TIME SCALING OF DAMAGE AT FIXED SILICIDE GROWTH

Conventions
- t is the duration of an anneal, s the running time inside it (0 ≤ s ≤ t), T the absolute temperature, β = 1/(k_B T), ln the natural logarithm.
- Process 1 is silicide growth, process 2 is dopant deactivation. Rates follow k_i = A_i exp(−E_i β) with constant A_i > 0, E_i > 0, unless a problem says otherwise.
- Anneals are isothermal with instantaneous ramps, except in Problems 6 and 9.
- r = E₂/E₁.
- "Extent" means the dimensionless product k₂t. It is not the deactivated fraction; Problem 3 links the two.

PROBLEM 1. What fixed thickness fixes

A Ni film reacts with silicon to one silicide phase of thickness x, with x = 0 at s = 0. Ni crosses the layer by diffusion in steady state, with diffusivity D and a concentration drop Δc across the layer. Each Ni atom that reaches the silicon side adds a silicide volume Ω. The Ni supply lasts through the anneal, and Ω and Δc do not depend on T. Find x(t) and the condition for a target thickness X.

Solution
The Ni flux is J = D Δc/x. The layer grows at

dx/ds = ΩJ = ΩΔc D/x.

Separate: 2x dx = 2ΩΔc D ds. At constant T, integration from 0 to t gives

x² = k₁t, k₁ = 2ΩΔc D.

Here k₁ has the unit length²/time. If D is thermally activated with energy E₁, so is k₁, because the other factors are constant. The target X requires

k₁t = X².

Every pair (T, t) with this product gives the same thickness. These pairs form the process curve.

PROBLEM 2. The process curve

Solve k₁t = X² for T. Show that a shorter anneal on the curve is a hotter one, and refer the curve to a known point (T_a, t_a).

Solution
Insert the Arrhenius form and take the logarithm:

A₁t exp(−E₁β) = X² → β = (1/E₁) ln(A₁t/X²).

Hence

k_B T = E₁ / ln(A₁t/X²), for A₁t > X².

The inequality is the condition T > 0. Differentiate β with respect to ln t: dβ/d ln t = 1/E₁. Since dβ = −dT/(k_B T²),

dT/d ln t = −k_B T²/E₁ < 0.

So T rises when t falls. Subtracting the expression for β at the known point removes A₁ and X:

1/T = 1/T_a + (k_B/E₁) ln(t/t_a).

PROBLEM 3. The extent of deactivation

Active donors in the n⁺ silicon below the silicide have concentration n. They deactivate irreversibly by a first-order process whose rate constant k₂ depends on T alone. Express the active fraction a = n(t)/n(0) through k₂t.

Solution
From dn/ds = −k₂n follows dn/n = −k₂ ds. Integrate over the anneal:

ln a = −k₂t, a = exp(−k₂t).

Write ξ = k₂t. Then

ξ = −ln a, deactivated fraction = 1 − exp(−ξ).

The deactivated fraction increases strictly with ξ. Two anneals can therefore be ranked by ξ.

PROBLEM 4. Elimination of temperature

Find ξ as a function of t along the process curve.

Solution
The growth condition gives exp(−β) in terms of t:

exp(−E₁β) = X²/(A₁t).

Raise both sides to the power r = E₂/E₁:

exp(−E₂β) = [X²/(A₁t)]^r.

Multiply by A₂t:

ξ(t) = A₂ (X²/A₁)^r t^(1−r).

The factor in front of the power of t is constant along the curve. Thus

ξ ∝ t^(1 − E₂/E₁).

Relative to a known point on the same curve,

ξ(t)/ξ(t_a) = (t/t_a)^(1−r).

The ratio needs neither prefactor nor the thickness.

PROBLEM 5. When does shorter and hotter help?

(a) Compare durations t′ < t on one process curve.
(b) Confirm the answer with T as the variable.
(c) Replace the Arrhenius forms by smooth rates k_i(T) with local energies ε_i = −d ln k_i/dβ and ε₁ > 0. Find the local exponent, and evaluate it for k_i = A_i T^m exp(−E_iβ) with a common m ≥ 0.

Solution
(a) The ratio is ξ(t′)/ξ(t) = (t′/t)^(1−r), with 0 < t′/t < 1. There are three cases:
- E₂ < E₁: the exponent is positive, the ratio is below 1, and the shorter anneal does less damage.
- E₂ = E₁: the ratio is 1, and duration has no effect.
- E₂ > E₁: the exponent is negative, the ratio exceeds 1, and the shorter anneal does more damage.
Shorter, hotter anneals suppress process 2 if and only if E₂ < E₁.

(b) Put t = X²/k₁ into ξ = k₂t:

ξ = X² k₂/k₁ = X² (A₂/A₁) exp[(E₁ − E₂)/(k_B T)].

For E₂ < E₁ the exponential falls as T rises; for E₂ > E₁ it grows. This agrees with (a). The energy that matters is the difference: heating speeds up both processes, and the faster-rising rate gains.

(c) On the curve ln k₁ + ln t is constant, so

d ln t = −d ln k₁ = ε₁ dβ.

The extent changes by

d ln ξ = d ln k₂ + d ln t = (ε₁ − ε₂) dβ.

Division gives

d ln ξ/d ln t = 1 − ε₂/ε₁.

For the stated rates, ln T^m = −m ln β + constant, hence ε_i = E_i + m k_B T and

d ln ξ/d ln t = (E₁ − E₂)/(E₁ + m k_B T).

The denominator is positive. The sign, and with it the criterion of (a), is unchanged by the common factor T^m. For m = 0 the exponent of Problem 4 returns.

PROBLEM 6. Temperature that varies during the anneal

Return to Arrhenius rates with constant A_i. Let T depend on s, at fixed duration t and fixed thickness X.
(a) Compare the extent with that of the isothermal anneal of the same t and X.
(b) Evaluate the ratio when k₁ equals (1+δ)k̄ for one half of the time and (1−δ)k̄ for the other half, with 0 < δ < 1.

Solution
(a) The separated equations of Problems 1 and 3 now integrate to

X² = ∫₀ᵗ k₁ ds, ξ = ∫₀ᵗ k₂ ds.

The time average of k₁ is k̄ = X²/t, which is the isothermal value. At each instant

k₂ = C k₁^r, C = A₂/A₁^r.

The second derivative of u^r is r(r−1)u^(r−2). For u > 0 the function is convex if r > 1 and concave if 0 < r < 1. Jensen's inequality for the time average then gives

r > 1: ξ ≥ C t k̄^r,
0 < r < 1: ξ ≤ C t k̄^r.

The right-hand side is the isothermal extent. For r > 1 the isothermal anneal is thus the gentlest one of its duration. For r < 1 it is the most damaging one. For r = 1 the history has no effect.

(b) The ratio to the isothermal extent is

F = ½[(1+δ)^r + (1−δ)^r].

At δ = 0, F = 1. Its slope is

dF/dδ = (r/2)[(1+δ)^(r−1) − (1−δ)^(r−1)],

positive for r > 1 and negative for 0 < r < 1. So F > 1 in the first case and F < 1 in the second, as (a) demands. F does not contain t.

PROBLEM 7. Reading the energy ratio and setting a time limit

Two isothermal anneals on one process curve have durations t_a ≠ t_b and extents ξ_a, ξ_b.
(a) Find r.
(b) Find the durations on this curve for which ξ ≤ ξ_max.

Solution
(a) Take the logarithm of ξ_b/ξ_a = (t_b/t_a)^(1−r):

r = 1 − ln(ξ_b/ξ_a)/ln(t_b/t_a).

The ratio r follows without knowledge of E₁. The energy itself is E₂ = rE₁.

(b) For r ≠ 1 the equality ξ = ξ_max holds at

t* = t_a (ξ_max/ξ_a)^(1/(1−r)).

If r > 1, ξ falls with t, and the limit is a minimum duration: t ≥ t*. If r < 1, ξ rises with t, and the limit is a maximum duration: t ≤ t*. If r = 1, all durations pass when ξ_a ≤ ξ_max, and none otherwise.

PROBLEM 8. Ni silicidation against donor deactivation: the verdict

A model Ni film on n⁺ silicon obeys the premises of Problems 1 and 3. An anneal at T_a = 700 K for t_a = 30 s gives X = 20 nm of silicide and leaves an active donor fraction a_a = 0.98. The growth energy is assumed to be E₁ = 1.5 eV. A second anneal lasts t_b = 1 s at the temperature that gives the same thickness; it leaves a_b = 0.90. These readings belong to the model structure.
(a) Find k₁ at T_a and the temperature of the second anneal.
(b) Find r and E₂. Does the shorter anneal protect the donors?
(c) Tabulate the curve. For contrast, add a model deactivation process with the same extent at t_a but an assumed energy E₂′ = 1.0 eV.

Solution
(a) k₁(T_a) = X²/t_a = 13.3 nm²/s. The referred curve of Problem 2 gives

T_b = [1/T_a + (k_B/E₁) ln(t_b/t_a)]⁻¹ = 811 K.

(b) The extents are

ξ_a = −ln a_a = 0.0202, ξ_b = −ln a_b = 0.105.

They rise by a factor 5.22 although the anneal is shorter by a factor 30. Problem 7 gives

r = 1.49, E₂ = rE₁ = 2.23 eV.

Since r > 1, E₂ exceeds E₁. On this process curve

ξ ∝ t^(−0.486).

The shorter, hotter anneal does not protect the donors. It deactivates more of them for the same silicide.

(c) Each row has the same thickness X. The last column uses the exponent 1 − E₂′/E₁ = 0.333.

t (s) | T (K) | ξ | active fraction | ξ′ for E₂′
30 | 700 | 0.0202 | 0.980 | 0.0202
10 | 732 | 0.0344 | 0.966 | 0.0140
3 | 771 | 0.0618 | 0.940 | 0.00938
1 | 811 | 0.105 | 0.900 | 0.00650

Down the table ξ rises and ξ′ falls. The same change of anneal harms in one case and helps in the other, because E₂ and E₂′ lie on opposite sides of E₁.

The plot below shows both extents against the duration at fixed X = 20 nm and E₁ = 1.5 eV, together with the limiting case of equal energies. All three lines meet at t_a, where the extents are set equal. Toward shorter anneals ξ rises, ξ′ falls, and the line for equal energies stays level.

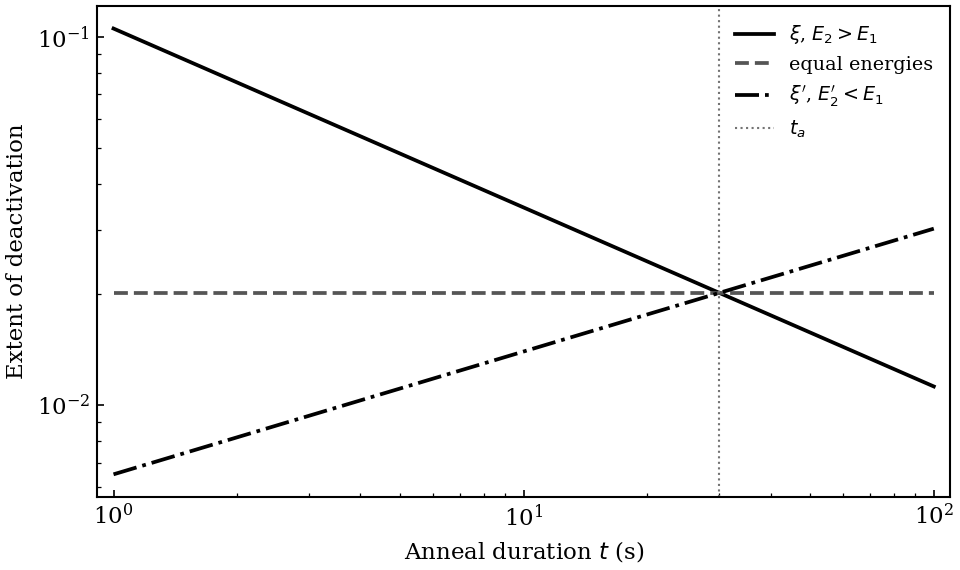

PROBLEM 9. Ni silicidation against donor deactivation: the process window

The model structure of Problem 8 must keep an active fraction of at least 0.95 at the same thickness X.
(a) Find the permitted isothermal durations and the temperature at the limit.
(b) At the limiting duration, k₁ is uneven as in Problem 6(b), with δ = 0.5 and unchanged X. Find the active fraction.
(c) Find the duration that restores the requirement with this unevenness, and the two plateau temperatures.

Solution
(a) The largest allowed extent is ξ_max = −ln 0.95 = 0.0513. Because r > 1, the limit is a minimum duration:

t* = t_a (ξ_max/ξ_a)^(1/(1−r)) = 4.40 s.

The process curve gives T* = 759 K. Isothermal anneals on the curve pass if t ≥ t*, equivalently if T ≤ T*.

The formulas for r and t* do not contain E₁. The assumed E₁ enters T* and E₂.

(b) With the r found above, F = 1.092. The extent becomes Fξ_max, and

a = exp(−Fξ_max) = 0.9455.

This is below the requirement. The time at the higher rate costs more donors than the time at the lower rate saves.

(c) The isothermal extent at the new duration t_u must be ξ_max/F. From (t_u/t*)^(1−r) = 1/F,

t_u = t* F^(1/(r−1)) = 5.28 s.

The isothermal temperature for t_u is T_u = 753 K. A plateau with k₁ = (1 ± δ)k̄ has

1/T_± = 1/T_u − (k_B/E₁) ln(1 ± δ),

so T₊ = 766 K and T₋ = 731 K. Half of t_u at each temperature gives the thickness X and the active fraction 0.95.

For this model structure, with E₂ > E₁, donors are preserved by a longer, cooler and even anneal. For E₂ < E₁ the scaling t^(1−E₂/E₁) reverses the direction, and the shorter, hotter anneal is the protective one.